# Carlson's theorem and the continuation of hydrogen moments from integer to real order

## Problem

Write $z=x+iy$ and let $H$ be the closed half-plane $x\ge 0$. A function is called analytic on $H$ if it is analytic on an open set that contains $H$. The letter $k$ denotes an integer. Let $\mathcal C$ be the class of functions $f$ analytic on $H$ for which there are constants $C>0$, $\tau\ge0$ and $0\le c<\pi$ such that

$$|f(z)|\le C e^{\tau|z|}\quad\text{for all } z\in H, \tag{A}$$

$$|f(iy)|\le C e^{c|y|}\quad\text{for all real } y. \tag{B}$$

The constants may differ from one function to another. Condition (A) says that $f$ is of exponential type in $H$; no upper limit is placed on $\tau$.

1. Show that a function of exponential type in a sector of opening less than $\pi$ obeys throughout the sector any constant bound that it obeys on the edges.
2. Prove Carlson's theorem: if $f\in\mathcal C$ and $f(k)=0$ for $k=0,1,2,\dots$, then $f=0$ on $H$.
3. Show that the theorem becomes false if $c=\pi$ is admitted, or if (A) is dropped.
4. Deduce the uniqueness of continuation from the integers, and the Baym–Mermin uniqueness of continuation from the Matsubara energies.
5. Show that the moments of a radial density with an exponential tail, divided by a gamma function, belong to $\mathcal C$.
6. Find the integer moments of the hydrogen 2s state from the radial equation and continue them to real order.
7. Evaluate the result numerically and compare it with direct integration.

The maximum modulus principle, the identity theorem, the standard formulas for the gamma function, the limit property of the Poisson kernel and the form of the hydrogen bound states may be used without proof.

## Solution

### 1. A maximum principle for sectors

**Lemma (Phragmén–Lindelöf).** Let $S$ be a closed sector with vertex $0$ and opening $\varphi$, where $0<\varphi<\pi$. Let $h$ be continuous on $S$ and analytic in its interior. Suppose that $|h|\le K$ on both edges, with $K>0$, and that $|h(z)|\le D e^{b|z|}$ in $S$ for some constants $D$ and $b$. Then $|h|\le K$ in all of $S$.

*Proof.* A rotation of $z$ changes none of the premises, so we take $S$ to be the set of points $z=\rho e^{i\theta}$ with $|\theta|\le\varphi/2$. Since $\varphi<\pi$, there is a number $\gamma$ with $1<\gamma<\pi/\varphi$. For $\epsilon>0$ define

$$h_\epsilon(z)=h(z)\exp(-\epsilon z^\gamma),$$

with the principal branch of the power. This function is continuous on $S$ and analytic inside. In $S$ we have $|\gamma\theta|\le\gamma\varphi/2<\pi/2$, so $\cos\gamma\theta\ge\mu$, where $\mu=\cos(\gamma\varphi/2)$ is positive. Therefore

$$|h_\epsilon(z)|=|h(z)|\exp(-\epsilon\rho^\gamma\cos\gamma\theta)\le|h(z)|\exp(-\epsilon\mu\rho^\gamma). \tag{1}$$

On the edges, (1) gives $|h_\epsilon|\le K$. On the arc $|z|=\rho$ it gives

$$|h_\epsilon|\le D\exp(b\rho-\epsilon\mu\rho^\gamma),$$

which tends to zero as $\rho\to\infty$ because $\gamma>1$.

Fix a point $z_0$ of $S$ and choose $\rho>|z_0|$ so large that $|h_\epsilon|\le K$ on the arc. Then $|h_\epsilon|\le K$ on the whole boundary of the bounded region cut from $S$ by the arc, and the maximum modulus principle gives $|h_\epsilon(z_0)|\le K$. Letting $\epsilon\to0$ at fixed $z_0$ gives $|h(z_0)|\le K$. ∎

The final bound contains neither $D$ nor $b$. Step 4 below uses this fact.

### 2. Proof of Carlson's theorem

Let $f\in\mathcal C$ vanish at $0,1,2,\dots$, and put

$$\delta=\pi-c>0 .$$

**Step 1. Divide out the zeros.** Define

$$g(z)=\frac{f(z)}{\sin\pi z}.$$

The zeros of $\sin\pi z$ are the integers, and they are simple. Those that lie in $H$ are zeros of $f$. The singularities of $g$ in $H$ are therefore removable, and $g$ is analytic on $H$.

**Step 2. Bound the quotient.** From $\sin\pi z=\sin\pi x\cosh\pi y+i\cos\pi x\sinh\pi y$ we obtain

$$|\sin\pi z|^2=\sin^2\pi x+\sinh^2\pi y. \tag{2}$$

We cover $H$ by three kinds of region.

*The region $|y|\ge1/2$.* By (2), $|\sin\pi z|\ge\sinh(\pi/2)>1$, so that $|g(z)|\le Ce^{\tau|z|}$. Since $e^{-\pi}<1/2$, we also have

$$|\sin\pi z|\ge\sinh\pi|y|=\tfrac12e^{\pi|y|}\left(1-e^{-2\pi|y|}\right)\ge\tfrac14e^{\pi|y|}.$$

Together with (B), this gives $|g(iy)|\le4Ce^{-\delta|y|}$ for $|y|\ge1/2$.

*The squares $|x-k|\le1/2$, $|y|\le1/2$, with $k\ge1$.* On the vertical sides $\sin^2\pi x=1$, and on the horizontal sides $\sinh^2\pi y>1$. Hence $|g(w)|\le|f(w)|$ at every boundary point $w$. The diagonal of the square has length $\sqrt2$, so $|w|\le|z|+\sqrt2$ for any $z$ in the square. The maximum modulus principle and (A) then give

$$|g(z)|\le Ce^{\sqrt2\,\tau}e^{\tau|z|}.$$

*The rectangle $0\le x\le1/2$, $|y|\le1/2$.* This set is compact and $g$ is continuous on it, so $|g|\le K_0$ for some constant $K_0$. On its left side it follows that $|g(iy)|\le K_0e^{\delta/2}e^{-\delta|y|}$.

Let $K$ be the largest of $4C$, $Ce^{\sqrt2\,\tau}$ and $K_0e^{\delta/2}$. The three cases combine to

$$|g(z)|\le Ke^{\tau|z|}\quad\text{on }H,\qquad|g(iy)|\le Ke^{-\delta|y|}. \tag{3}$$

Thus $g$ is of exponential type and, because $c<\pi$, decays exponentially along the imaginary axis.

**Step 3. Carry the decay into the half-plane.** In the quadrant $x\ge0$, $y\ge0$ consider

$$h_+(z)=g(z)\,e^{-\tau z-i\delta z},\qquad|h_+(z)|=|g(z)|\,e^{-\tau x+\delta y}.$$

On the positive real axis the first bound in (3) gives $|h_+|\le K$. On the positive imaginary axis the second bound gives $|h_+|\le K$. The function $h_+$ is of exponential type and the quadrant has opening $\pi/2$, so the lemma gives $|h_+|\le K$ in the quadrant.

In the quadrant $x\ge0$, $y\le0$ the same argument applies to $h_-(z)=g(z)e^{-\tau z+i\delta z}$, whose modulus is $|g(z)|e^{-\tau x+\delta|y|}$. The two results together read

$$|g(z)|\le K\,e^{\tau x-\delta|y|}\quad\text{on }H. \tag{4}$$

**Step 4. Show that the quotient vanishes.** For any $\omega>0$ put $g_\omega(z)=g(z)e^{\omega z}$. With $z=\rho e^{i\theta}$, the bound (4) becomes

$$|g_\omega(z)|\le K\exp\left\{\rho\left[(\tau+\omega)\cos\theta-\delta|\sin\theta|\right]\right\}.$$

The square bracket vanishes on the two rays $\theta=\pm\theta_\omega$, where

$$\theta_\omega=\arctan\frac{\tau+\omega}{\delta}.$$

Since $\delta>0$, we have $0<\theta_\omega<\pi/2$. The sector $|\theta|\le\theta_\omega$ therefore has an opening less than $\pi$. In it $g_\omega$ is of exponential type, and on its edges $|g_\omega|\le K$. By the lemma, $|g_\omega|\le K$ throughout the sector, with the same $K$ for every $\omega$.

Each of these sectors contains the positive real axis. Hence

$$|g(x)|\le Ke^{-\omega x}\quad\text{for all }x>0\text{ and all }\omega>0.$$

Letting $\omega\to\infty$ at fixed $x$ gives $g(x)=0$. So $f=g\sin\pi z$ vanishes on the positive real axis, and by the identity theorem it vanishes on $H$. This proves the theorem:

$$\boxed{f\in\mathcal C\ \text{ and }\ f(k)=0\ \text{ for }k=0,1,2,\dots\quad\Longrightarrow\quad f=0\ \text{ on }H.}$$

### 3. The premises are needed

**The constant $\pi$ is sharp.** The function $\sin\pi z$ is entire and vanishes at all integers. By (2), $|\sin\pi z|\le\cosh\pi y\le e^{\pi|y|}$, so it satisfies (A) with $\tau=\pi$ and the inequality (B) with $c=\pi$. It is not the zero function. The condition $c<\pi$ therefore cannot be relaxed to $c\le\pi$.

**Condition (A) cannot be dropped.** The reflection formula gives

$$f_0(z)=\frac1{\Gamma(-z)}=-\frac{\Gamma(1+z)\sin\pi z}{\pi}.$$

This function is entire, is not the zero function, and vanishes at $0,1,2,\dots$. On the imaginary axis

$$|f_0(iy)|^2=\frac{y\sinh\pi y}{\pi},$$

so (B) holds with any $c$ between $\pi/2$ and $\pi$. At the half-integers, however, $|f_0(k+\tfrac12)|=\Gamma(k+\tfrac32)/\pi$. The ratio of successive values is $k+\tfrac32$, which increases without bound, so (A) fails for every $\tau$. Analyticity, the zeros and (B) together are thus insufficient.

### 4. Uniqueness of continuation

**Continuation from the integers.** The class $\mathcal C$ is a linear space: a linear combination of two members obeys (A) and (B) with the larger of the two values of $\tau$ and the larger of the two values of $c$.

The class is also closed under multiplication by a polynomial $Q$. For every $\epsilon>0$ there is a constant $C_\epsilon$ with $|Q(z)|\le C_\epsilon e^{\epsilon|z|}$. Multiplication by $Q$ therefore replaces $\tau$ by $\tau+\epsilon$ and $c$ by $c+\epsilon$, and we may choose $\epsilon<\pi-c$. Since the constant $1$ belongs to $\mathcal C$, so does every polynomial.

Now let $f_1,f_2\in\mathcal C$ agree at all integers $k\ge N$, for some integer $N\ge0$. Take $Q(z)=z(z-1)\cdots(z-N+1)$, with $Q=1$ if $N=0$. The product $Q\,(f_1-f_2)$ belongs to $\mathcal C$ and vanishes at every non-negative integer, so it is zero by Carlson's theorem. Thus $f_1=f_2$ away from the zeros of $Q$, and by continuity at those zeros as well.

**Corollary.** A sequence of values prescribed at the integers $k\ge N$ has at most one interpolating function in $\mathcal C$.

**Continuation from the Matsubara energies.** Let $T>0$ be the temperature and $\zeta$ a complex energy. The positive Matsubara energies are

$$\varepsilon_k=\varepsilon_0+2\pi k_BT\,k,\qquad k=0,1,2,\dots,$$

where, in this numbering, $\varepsilon_0=\pi k_BT$ for fermions and $\varepsilon_0=2\pi k_BT$ for bosons. Suppose that $G_1$ and $G_2$ are analytic for $\operatorname{Im}\zeta>0$, are bounded for $\operatorname{Im}\zeta\ge\varepsilon_0$, and agree at all the points $i\varepsilon_k$. Put

$$\zeta(z)=i(\varepsilon_0+2\pi k_BT\,z),\qquad f(z)=G_1(\zeta(z))-G_2(\zeta(z)).$$

Since $\operatorname{Im}\zeta=\varepsilon_0+2\pi k_BT\,x$, the map takes $H$ onto the half-plane $\operatorname{Im}\zeta\ge\varepsilon_0$, and it takes $k$ to $i\varepsilon_k$. So $f$ is analytic and bounded on $H$, belongs to $\mathcal C$ with $\tau=c=0$, and vanishes at the non-negative integers. Carlson's theorem gives $f=0$, and the identity theorem extends the equality $G_1=G_2$ to the whole upper half-plane. This is the Baym–Mermin uniqueness statement.

To apply it, take a Green's function with the spectral representation

$$G(\zeta)=\int_{-\infty}^{\infty}\frac{A(E)\,dE}{\zeta-E},$$

where $A$ is real, continuous and absolutely integrable. This $G$ is analytic for $\operatorname{Im}\zeta>0$. Since $|\zeta-E|\ge\operatorname{Im}\zeta$, it obeys $|G|\le\varepsilon_0^{-1}\int|A|\,dE$ for $\operatorname{Im}\zeta\ge\varepsilon_0$. It is therefore the unique continuation of its Matsubara values that is analytic in the upper half-plane and bounded for $\operatorname{Im}\zeta\ge\varepsilon_0$. These values also determine $A$, because by the limit property of the Poisson kernel

$$-\frac1\pi\operatorname{Im}G(E+i\eta)=\frac1\pi\int_{-\infty}^{\infty}\frac{\eta\,A(E')\,dE'}{(E-E')^2+\eta^2}\;\longrightarrow\;A(E)\qquad(\eta\to0^+).$$

Without a growth condition the uniqueness is lost. Any multiple of

$$1-\exp\frac{\zeta-i\varepsilon_0}{k_BT}=1-e^{2\pi iz}$$

can be added to $G$ without changing its Matsubara values. This term grows like $e^{2\pi|y|}$ as $y\to-\infty$ and so violates (B).

### 5. Moments of a radial density

Let $r$ be a dimensionless radius. Let $P(r)\ge0$ be a normalised density on $r>0$ that is bounded near $r=0$ and satisfies

$$J=\int_0^\infty e^{br}P(r)\,dr<\infty\quad\text{for some }b\text{ with }0<b\le1.$$

For complex order $s=x+iy$ define

$$M(s)=\int_0^\infty r^sP(r)\,dr,\qquad r^s=e^{s\ln r}.$$

The integral converges uniformly on compact subsets of $\operatorname{Re}s>-1$. Hence $M$ is analytic there, and in particular on $H$.

**The moments themselves need not satisfy (A).** For every $R>0$,

$$M(k)\ge R^k\int_R^\infty P\,dr\qquad(k\ge0).$$

If the density extends to arbitrarily large $r$, the last integral is positive for every $R$. Choosing $R>e^\tau$ then contradicts (A), whatever the value of $\tau$. We therefore work with

$$F(s)=\frac{M(s)}{\Gamma(s+1)},$$

which is analytic on $H$ because $1/\Gamma$ is entire.

**Bound on the numerator.** For $x\ge0$ and $v>0$,

$$\Gamma(x+1)\ge\int_v^\infty t^xe^{-t}\,dt\ge v^xe^{-v}.$$

Setting $v=br$ gives $r^x\le b^{-x}\,\Gamma(x+1)\,e^{br}$. Since $|r^s|=r^x$ and $P\ge0$, it follows that

$$|M(s)|\le M(x)\le J\,b^{-x}\,\Gamma(x+1). \tag{5}$$

**Bound on the denominator.** The product formula for the gamma function gives, for $x\ge0$,

$$\left|\frac{\Gamma(x+1)}{\Gamma(x+1+iy)}\right|^2=\prod_{j=1}^\infty\left[1+\frac{y^2}{(x+j)^2}\right]\le\prod_{j=1}^\infty\left[1+\frac{y^2}{j^2}\right]=\frac{\sinh\pi y}{\pi y}\le e^{\pi|y|}. \tag{6}$$

The first inequality holds factor by factor. The second follows from $(\sinh v)/v\le\cosh v\le e^{|v|}$.

Multiplying (5) by the square root of (6) and dividing by $\Gamma(x+1)$, we find

$$|F(s)|\le J\,b^{-x}\,e^{\pi|y|/2}\quad\text{on }H. \tag{7}$$

Thus $F$ obeys (A) with $\tau=\ln(1/b)+\pi/2$ and (B) with $c=\pi/2$, and so $F\in\mathcal C$. By the corollary, any function in $\mathcal C$ that takes the values $M(k)/k!$ at $k=0,1,2,\dots$ is equal to $F$. The integer moments of such a density therefore determine its moments of every order in $H$.

### 6. Hydrogen

**Premises.** The electron is non-relativistic and spinless, and moves in the Coulomb field of a fixed point proton. Lengths are measured in units of the Bohr radius $a_0$, so that the physical moment of order $s$ is $a_0^sM(s)$. For the bound state with quantum numbers $n$ and $l$, the real normalised reduced radial function $u$ satisfies

$$u''=qu,\qquad q(r)=\frac{l(l+1)}{r^2}-\frac2r+\frac1{n^2}. \tag{8}$$

It has the form $r^{l+1}e^{-r/n}$ times a polynomial. The radial density $P=u^2$ is therefore $r^{2l+2}e^{-2r/n}$ times a polynomial. It meets the premises of part 5 with $b=1/n$, and its moment $M(s)$ is analytic in the larger half-plane $\operatorname{Re}s>-2l-3$.

**Recurrence for the integer moments.** From (8), $P'=2uu'$ and $P''=2u'^2+2qP$. One more differentiation gives

$$P'''=4qP'+2q'P. \tag{9}$$

Multiply (9) by $r^{k+1}$, with $k\ge0$, and integrate from $0$ to $\infty$. Integrate by parts three times on the left, and once in the term containing $P'$ on the right. The boundary terms are multiples of $r^{k+1}P''$, $r^kP'$, $r^{k-1}P$ and $qr^{k+1}P$. They vanish exponentially at infinity and at least as fast as $r^{k+2l+1}$ at the origin. The result is

$$(k+1)k(k-1)M(k-2)=\int_0^\infty\left[4(k+1)q\,r^k+2q'\,r^{k+1}\right]P\,dr.$$

With $q$ from (8), the square bracket equals

$$4k\,l(l+1)\,r^{k-2}-4(2k+1)\,r^{k-1}+\frac{4(k+1)}{n^2}\,r^k.$$

Collecting terms and using $4l(l+1)+1=(2l+1)^2$, we obtain Kramers' relation,

$$\frac{k+1}{n^2}M(k)-(2k+1)M(k-1)+\frac k4\left[(2l+1)^2-k^2\right]M(k-2)=0. \tag{10}$$

The same steps hold with $k$ replaced by a real order $s\ge0$, but the relation so obtained does not fix the non-integer moments. It links orders that differ by integers, so a solution multiplied by any function of period $1$ that equals $1$ at the integers is another solution with the same integer values. The bound (7) supplies the missing condition.

**Integer moments of the 2s state.** For $n=2$ and $l=0$, relation (10) becomes

$$(k+1)M(k)=4(2k+1)M(k-1)+k(k^2-1)M(k-2). \tag{11}$$

At $k=1$ the last term drops out, so the normalisation $M(0)=1$ determines all the moments of positive integer order. The first three are $M(1)=$ 6, $M(2)=$ 42 and $M(3)=$ 330.

Substitute $M(k)=(k+2)!\,p(k)$ in (11) and divide by $(k+1)!$. For $k\ge1$ this gives

$$(k+1)(k+2)\,p(k)=4(2k+1)\,p(k-1)+k(k-1)\,p(k-2),\qquad p(0)=\tfrac12. \tag{12}$$

The values of $p$ at $k=0,1,2,3$ are $\tfrac12$, $1$, $\tfrac74$ and $\tfrac{11}4$. Both of their second differences equal $\tfrac14$, so we try the quadratic through them,

$$p(k)=\frac{k^2+3k+4}{8}.$$

For this trial function $8p(k-1)=k^2+k+2$ and $8p(k-2)=k^2-k+2$. Eight times the left side of (12) is

$$(k^2+3k+2)(k^2+3k+4)=k^4+6k^3+15k^2+18k+8,$$

and eight times the right side is

$$(8k^3+12k^2+20k+8)+(k^4-2k^3+3k^2-2k),$$

which is the same polynomial. The starting value agrees as well, so by induction

$$M(k)=\frac{(k+2)!\,(k^2+3k+4)}{8},\qquad k=0,1,2,\dots \tag{13}$$

**Continuation.** By (13), the function $F(s)=M(s)/\Gamma(s+1)$ agrees at every non-negative integer with the polynomial

$$F_1(s)=\frac{(s+1)(s+2)(s^2+3s+4)}{8}.$$

The function $F$ belongs to $\mathcal C$ by (7), and $F_1$ belongs to $\mathcal C$ because it is a polynomial. The corollary gives $F=F_1$ on $H$. Multiplying by $\Gamma(s+1)$ and using $(s+1)(s+2)\Gamma(s+1)=\Gamma(s+3)$, we obtain

$$\boxed{M(s)=\left\langle r^s\right\rangle_{2s}=\frac{\Gamma(s+3)\,(s^2+3s+4)}{8},\qquad\operatorname{Re}s>-3.} \tag{14}$$

Carlson's theorem establishes (14) on $H$. Both sides are analytic for $\operatorname{Re}s>-3$, so the identity theorem extends it to the stated range, which includes every real $s>-3$. No integral of non-integer order had to be evaluated.

**Independent check.** The normalised 2s solution of (8) gives

$$P(r)=\tfrac18\,r^2(2-r)^2e^{-r}. \tag{15}$$

Euler's integral, applied term by term, yields

$$M(s)=\tfrac18\left[4\Gamma(s+3)-4\Gamma(s+4)+\Gamma(s+5)\right]=\tfrac18\Gamma(s+3)\left[4-4(s+3)+(s+3)(s+4)\right].$$

The last bracket equals $s^2+3s+4$, in agreement with (14).

### 7. Numerical illustration

We compare (14) with numerical integration of $r^sP(r)$, using the density (15), and with a rival interpolation

$$\widetilde M(s)=M(s)\,(1+\lambda\sin\pi s),$$

whose amplitude is given the assumed value $\lambda=$ 0.1. The rival is analytic on $H$ and reproduces every integer moment (13).

It is nevertheless excluded by part 5. On the imaginary axis

$$|F_1(iy)|^2=\frac{(1+y^2)(4+y^2)(16+y^2+y^4)}{64}\ge1,\qquad|1+\lambda\sin i\pi y|\ge\lambda\sinh\pi|y|.$$

Hence $|\widetilde M(iy)/\Gamma(1+iy)|\ge\lambda\sinh\pi|y|$, which violates (B) for every $c<\pi$. So $\widetilde M$ is not the moment function of any density that meets the premises of part 5.

| Order $s$ | Continuation (14) | Numerical integral | Rival $\widetilde M(s)$ |
|---|---|---|---|
| $-1/2$ | 0.456961 | 0.456961 | 0.411265 |
| $1/2$ | 2.38866 | 2.38866 | 2.62752 |
| $1$ | 6.00000 | 6.00000 | 6.00000 |
| $3/2$ | 15.6301 | 15.6301 | 14.0671 |
| $2$ | 42.0000 | 42.0000 | 42.0000 |
| $5/2$ | 116.136 | 116.136 | 127.749 |

The continuation (14) agrees with the integral at all six orders. The rival agrees at the integers and is wrong by the fraction $\lambda$ at the half-integers, where $\sin\pi s=\pm1$.

The plot below shows the continuation (14) and the rival with $\lambda=$ 0.1 against the order $s$, both divided by $\Gamma(s+3)$ to remove the factorial growth. The continuation becomes the parabola $(s^2+3s+4)/8$, and the rival oscillates about it. Both curves pass through the integer moments obtained from (11), but only the parabola passes through the numerical integrals at the half-integers.

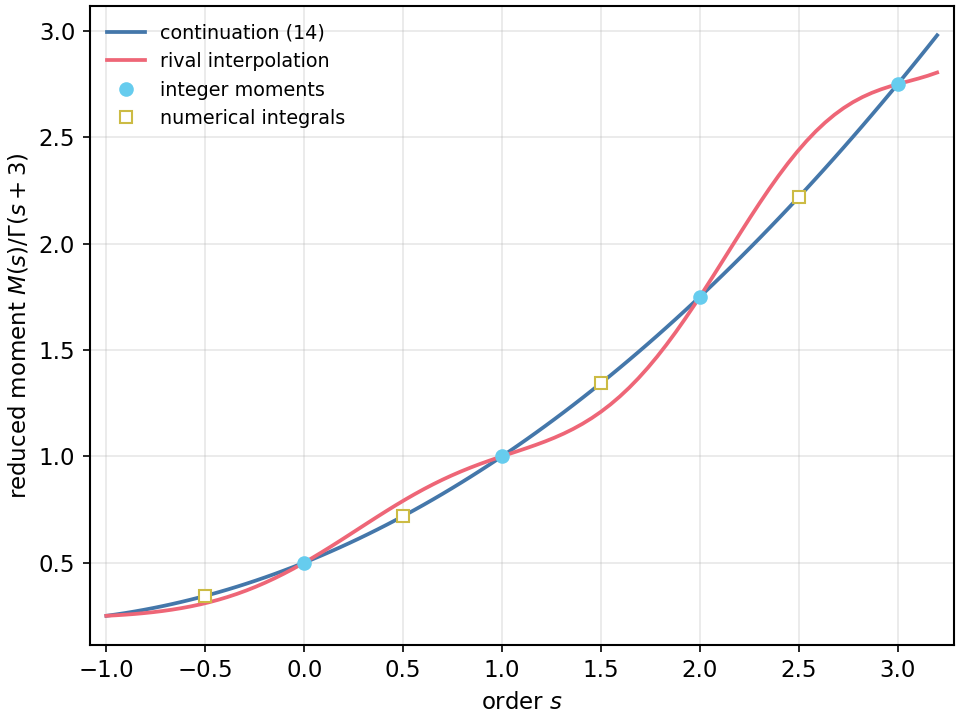

In particular, at $s=1/2$,

$$M(\tfrac12)=\frac{23}{32}\,\Gamma\!\left(\tfrac72\right)=\frac{23}{32}\cdot\frac{15}{8}\sqrt\pi .$$

With the unit of length restored, the mean square root of the radius in the 2s state is 2.38866 $a_0^{1/2}$. Its square is the length 0.302 nm, which is smaller than the mean radius $a_0M(1)=$ 0.318 nm, as the Cauchy–Schwarz inequality $M(\tfrac12)^2\le M(0)M(1)$ requires.